Appendix. Tunnelling modulated by an intermolecular vibration: the Trakhtenberg temperature law

Model and conventions

An atom tunnels between two localized states of equal energy, state 1 on a donor and state 2 on an acceptor (symmetric transfer). The donor–acceptor separation R = R₀ + q is a harmonic coordinate of mass M and angular frequency Ω, with the same equilibrium value R₀ in both states. The tunnelling exponent J is defined through the square of the matrix element, V² ∝ exp(−J). It is taken to be linear in the separation for all q, J = J₀ + J′q, so that

V(q) = V₀ exp(−J′q/2).  (1)

The surroundings are a bath of oscillators of frequencies ωⱼ, independent of q, whose equilibrium positions shift when the atom moves. The bath Hamiltonians in the two states are H₁ = Σⱼ ħωⱼ bⱼ†bⱼ and H₂ = D H₁ D†. Here D = exp[Σⱼ √Sⱼ (bⱼ† − bⱼ)], and the Sⱼ are Huang–Rhys factors.

The rate constant k refers to the direction 1 → 2. It is taken to second order in V (golden rule), with q and the bath initially in thermal equilibrium. With β = 1/(k_B T), define

a = J′²ħ/(8MΩ),  x = βħΩ/2,  z = a/sinh x.  (2)

Integrals without limits run over the whole real axis.

Problem 1. Write the rate constant as a time integral of correlation functions.

Solution. For initial vibrational states i with Boltzmann weights Pᵢ and final states f, the golden rule reads

k = (2π/ħ) Σ Pᵢ |⟨f|V|i⟩|² δ(E_f − Eᵢ).

Insert δ(E) = (2πħ)⁻¹ ∫ exp(−iEt/ħ) dt and sum over f by completeness. Since q and the bath are independent, the thermal average factorizes:

k = ħ⁻² ∫ C_V(t) C_B(t) dt,  (3)

C_V(t) = ⟨V(t)V(0)⟩,
C_B(t) = ⟨exp(iH₁t/ħ) exp(−iH₂t/ħ)⟩ = ⟨D(t)D†(0)⟩.

The operators evolve with the Hamiltonian of state 1.

Problem 2. Evaluate the two correlation functions.

Solution. For operators X and Y linear in the ladder operators, the thermal average over harmonic oscillators obeys the Gaussian rule

⟨e^X e^Y⟩ = exp(½⟨X²⟩ + ½⟨Y²⟩ + ⟨XY⟩).

An oscillator of frequency ω has the mean occupation N = 1/[exp(βħω) − 1]. The autocorrelation function of b + b† is

g(ω,t) = (N + 1) exp(−iωt) + N exp(iωt) = cosh(βħω/2 − iωt)/sinh(βħω/2),  (4)

and that of b† − b is −g(ω,t). In particular, g(ω,0) = coth(βħω/2).

With q = √(ħ/2MΩ) (b + b†), the exponent in (1) is −√a (b + b†). The Gaussian rule then gives

C_V(t) = V₀² exp{a [coth x + g(Ω,t)]}.  (5)

In C_B the two exponents have opposite signs, and the same rule gives

C_B(t) = exp{−Σⱼ Sⱼ [coth(βħωⱼ/2) − g(ωⱼ,t)]}.  (6)

Problem 3. Locate the saddle point of (3) and extract its contribution to ln k. Assume a continuum of bath modes such that C_B decays at large |Re t|.

Solution. Thermal correlation functions are analytic in the strip −ħβ < Im t < 0. By Cauchy's theorem the path may be moved to t = s − iħβ/2 with s real, where (4) becomes

g = cos(ωs)/sinh(βħω/2).

The identities coth x + 1/sinh x = coth(x/2) and coth x − 1/sinh x = tanh(x/2) turn (5) and (6) into

C_V = V₀² exp[a coth(x/2)] exp[−z(1 − cos Ωs)],  (7)

C_B ≡ B(s) = exp{−Σⱼ Sⱼ [tanh(βħωⱼ/4) + (1 − cos ωⱼs)/sinh(βħωⱼ/2)]}.  (8)

Both factors are positive, even in s and largest at s = 0. The point t = −iħβ/2 is therefore a stationary point of the analytic integrand, that is, a saddle point. Taking the saddle value of (7) outside the integral gives

ln k = ln k₀ + (J′²ħ/8MΩ) coth(ħΩ/4k_B T) + ln F,  (9)

where

k₀ = (V₀²/ħ²) ∫ B(s) ds,
F = ∫ B(s) exp[−z(1 − cos Ωs)] ds / ∫ B(s) ds.  (10)

Here k₀ is the rate constant without modulation (J′ = 0). The factor F is an average, with positive weight, of a function lying between exp(−2z) and 1. Hence

exp(−2z) ≤ F ≤ 1.  (11)

The middle term of (9) is the Trakhtenberg term. It governs the temperature dependence of ln k to the extent that the other two terms are constant.

Problem 4. Find k₀ for an Ohmic bath, Σⱼ Sⱼ δ(ω − ωⱼ) = (2η/ω) exp(−ω/ω_c) with η > 0, to leading order in k_B T/ħω_c ≪ 1. When is k₀ independent of temperature?

Solution. The sum in (8) becomes 2η times the sum of two integrals over ω from 0 to ∞. To leading order the first is

∫₀^∞ exp(−ω/ω_c) tanh(βħω/4) dω/ω = ln(βħω_c/π).

The second converges without the cutoff:

∫₀^∞ (1 − cos ωs) dω/[ω sinh(βħω/2)] = ln cosh u,  u = πs/(βħ).

Thus

B(s) = [π/(βħω_c)]^(2η) (sech u)^(2η).  (12)

With ∫ (sech u)^(2η) du = √π Γ(η)/Γ(η + ½), equation (10) gives

k₀ = [V₀²/(ħ²ω_c)] [√π Γ(η)/Γ(η + ½)] (πk_B T/ħω_c)^(2η − 1).  (13)

This bath adds (2η − 1) ln T to ln k and contributes no Arrhenius factor. For η = ½ the term vanishes, and k₀ = πV₀²/(ħ²ω_c) is constant. The value η = ½ is assumed from here on.

Problem 5. Evaluate F, and bound it uniformly in temperature.

Solution. Put p = 2x/π, so that Ωs = pu. Equations (10) and (12) give

F = (1/π) ∫ sech u exp[−z(1 − cos pu)] du.  (14)

Expand exp(z cos pu) = Σₙ Iₙ(z) cos(npu), where the Iₙ are modified Bessel functions and n runs over all integers. Since ∫ sech u cos(npu) du = π sech(nx),

F = exp(−z) Σₙ Iₙ(z) sech(nx).  (15)

The Gaussian approximation at the saddle replaces ln cosh u by u²/2 and 1 − cos pu by p²u²/2. It yields

F_G = √(2/π) / √(1 + zp²).

Each replacement is an upper bound on the quantity it replaces, so F ≥ F_G. Furthermore, sinh x ≥ x + x³/6 ≥ 2x²/√6, which implies

zp² = 4ax²/(π² sinh x) ≤ 2√6 a/π² < a/2.

Together with (11), this gives

−½ ln[π(2 + a)/4] ≤ ln F ≤ 0.  (16)

The Trakhtenberg term is at least a, whereas |ln F| is bounded by a quantity that grows logarithmically with a. Within the margin (16), and under the premises stated so far, the temperature law is

ln k = const + a coth(T*/T),  T* = ħΩ/(4k_B).  (17)

Problem 6. Find the low- and high-temperature forms of the rate constant and compare them with an Arrhenius law.

Solution. As T → 0, z vanishes and (11) forces F → 1. The rate constant reaches the plateau

k(0) = k₀ exp(a),

so zero-point motion of the separation raises it by the factor exp(a). To find the approach to the plateau, combine (9) and (15):

ln(k/k₀) = a coth x + ln Σₙ Iₙ(z) sech(nx).

For large x, coth x ≈ 1 + 2 exp(−2x) and z ≈ 2a exp(−x). To order exp(−2x), the term n = 0 of the sum is 1 + a² exp(−2x), and the terms n = ±1 add 4a exp(−2x). Therefore

ln[k/k(0)] ≈ (a² + 6a) exp(−ħΩ/k_B T).  (18)

For high temperatures, apply Jensen's inequality to (14). The mean of u² with the weight (sech u)/π is π²/4, so

0 ≤ −ln F ≤ zx²/2 ≤ aT*/T.

Since also coth(T*/T) = T/T* + O(T*/T), it follows for T* ≪ T ≪ ħω_c/k_B that

ln(k/k₀) = aT/T* + O(aT*/T),  a/T* = J′²k_B/(2MΩ²).  (19)

Thus ln k is linear in T. This line meets the plateau value ln(k/k₀) = a at T = T*, so the crossover lies at k_B T = ħΩ/4.

An Arrhenius law has a constant activation energy E = k_B T² d(ln k)/dT. The law (17) gives instead

E = a k_B T*/sinh²(T*/T),  (20)

which vanishes as T → 0 and grows as T² for T ≫ T*.

Problem 7. Apply the result to a model of H abstraction by CH₃ in glassy methanol, CH₃ + CH₃OH → CH₄ + CH₂OH.

Assume that the transfer is symmetric and that the glass acts as the Ohmic bath with η = ½. Assume a rectangular barrier of height U = 0.5 eV above the tunnelling level, with a width d that changes one for one with R, and a vibrational quantum ħΩ = 15 meV. Take for M the reduced mass of the radical (15 amu) and the molecule (32 amu). The results describe this model, not the measured glass.

Find the temperature dependence for H (m = 1.008 amu). Repeat for D (m = 2.014 amu) with U, M and Ω unchanged.

Solution. The barrier has the tunnelling exponent J = 2d√(2mU)/ħ, so J′ = 2√(2mU)/ħ. For H,

J′ = 31.1 Å⁻¹,  M = 10.2 amu,  a = 3.29,  T* = 43.5 K.

The plateau lies a factor 26.8 above k₀, and (16) limits |ln F| to 0.712 at all temperatures in the range of the model. Because a is proportional to m, deuterium has a = 6.57 and the same T*.

The table follows from (9) and (15). The second and third columns refer to H, and their sum is the fourth.

T (K) | a[coth(T*/T) − 1] | ln F | ln[k/k(0)], H | ln[k/k(0)], D
20 | 0.086 | -0.081 | 0.005 | 0.014
30 | 0.383 | -0.292 | 0.091 | 0.240
43.5 | 1.030 | -0.507 | 0.523 | 1.259
60 | 2.015 | -0.575 | 1.440 | 3.183
80 | 3.343 | -0.556 | 2.787 | 5.876
100 | 4.742 | -0.517 | 4.224 | 8.722

At T* the rate constant for H is 1.69 times its plateau value, and at 100 K it is 68.3 times that value. Between 80 and 100 K the mean slope of ln k against T is 0.0718 K⁻¹, within a tenth of the limiting slope 0.0756 K⁻¹ given by (19).

The temperature runs up to 100 K in the plot of ln[k/k(0)] for H and D, with U = 0.5 eV, ħΩ = 15 meV and M = 10.2 amu held fixed. For both isotopes the full result from (9) and (15) leaves the plateau and bends into a nearly linear rise, steeper for D, while staying below the Trakhtenberg law (17) by the margin |ln F|. The limiting line (19), drawn for H, meets the plateau at T* = 43.5 K.

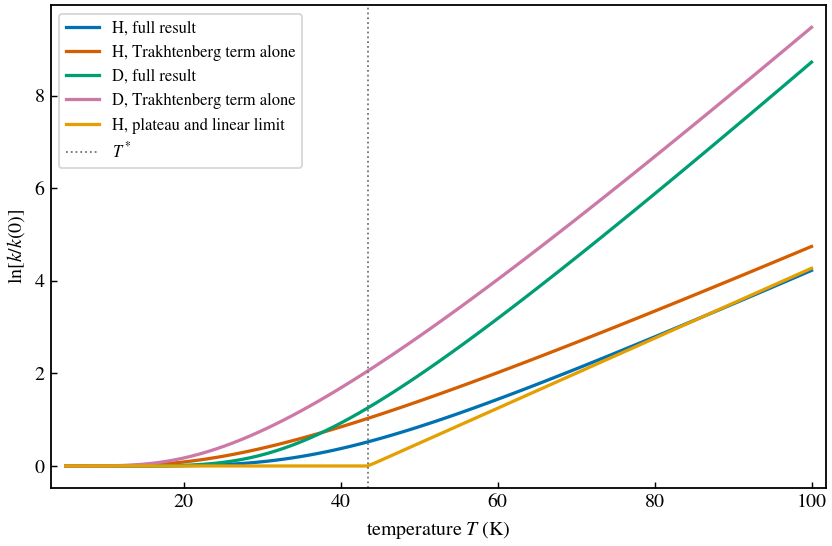

An Arrhenius line through the points at 20 and 30 K has an activation energy of 0.445 meV. The line through the points at 80 and 100 K has 49.5 meV, so no single activation energy describes the model.

The limiting slope is proportional to m, and the rate constant for D rises faster than that for H. At 100 K the isotope ratio k_H/k_D of the model is smaller than its plateau value by a factor of 89.8.